A germanium crystal ends, and gallium arsenide continues it as a stack of alternating As and Ga planes. Give every atom four electrons, and Ga counts as −1, As as +1 and Ge as 0, in units of the elementary charge $e$. Only plane 1 is varied. Panel (a) adds up the charge from plane 1 onwards; panel (b) shows the potential that follows for ideal, fixed atoms with a round lattice constant $a$ = 6 Å, before the electrons shift to weaken the field.

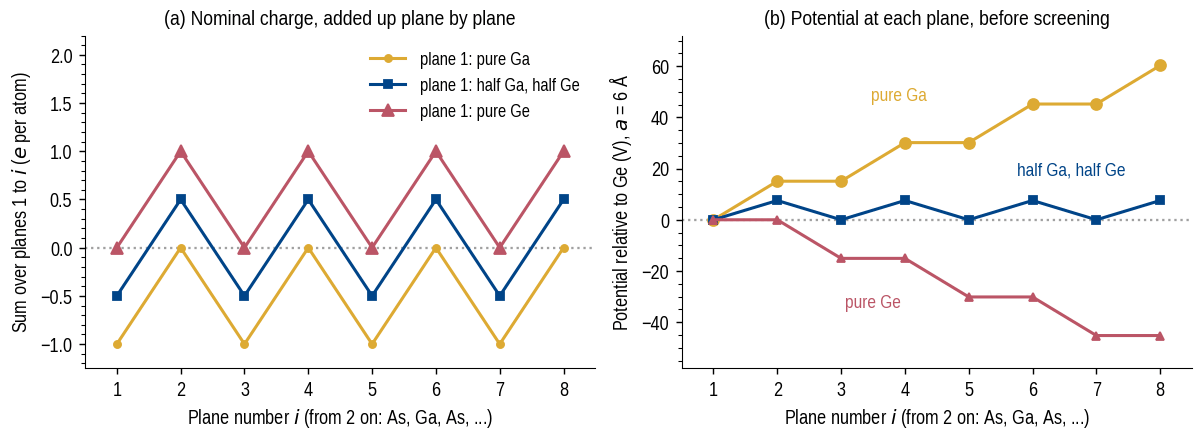

**Question.** Plane 1 is now made of three quarters Ga and one quarter Ge, evenly mixed. What is the potential at plane 7, before screening?

**A.** 0 V, because the six planes after the first form neutral As–Ga pairs.

**B.** About 8 V, because only plane 1 was changed, so there is a single step near it.

**C.** About 23 V, halfway between the blue and yellow points.

**D.** About 34 V, three quarters of the yellow value, because three quarters of the Ga is there.

**Answer: C.**

Potentials from separate charges add, so changing the Ga share of plane 1 in equal steps shifts the potential at plane 7 in equal steps. Three quarters lies midway between one half (blue) and one (yellow). Read those two points at plane 7 and take their mean.

Panel (a) shows the mechanism. The new zigzag would run between −0.75 and +0.25. A negative total makes the potential rise towards the next plane, and a positive total makes it fall. Each rise is therefore three times as large as the fall after it, and the potential climbs pair by pair.

**Why not A?** Many people expect neutral pairs to add no voltage. But the yellow stack is built from the same pairs, and it climbs. What counts is the average of the running total, not whether it touches zero. Yellow returns to zero at every second plane, yet its average is negative. Blue is never zero at any plane, but its swings above and below are equal, so its potential keeps coming back to where it started.

**Why not B?** The field of a wide charged sheet does not fade with distance. A change in plane 1 therefore acts across every later gap, and its effect on the potential grows with thickness. Compare how far apart the three curves in (b) are at plane 3 and at plane 7.

**Why not D?** Simple proportion would require zero potential when plane 1 contains no Ga. The red triangles show that case, and at plane 7 they lie far below zero. The balance point is half Ga, so only the excess over one half drives the climb.

Screening would shrink these voltages, but it would not level an unbalanced stack. In a thick one, electrons would eventually move across the layer, and the fixed charges assumed here would no longer hold.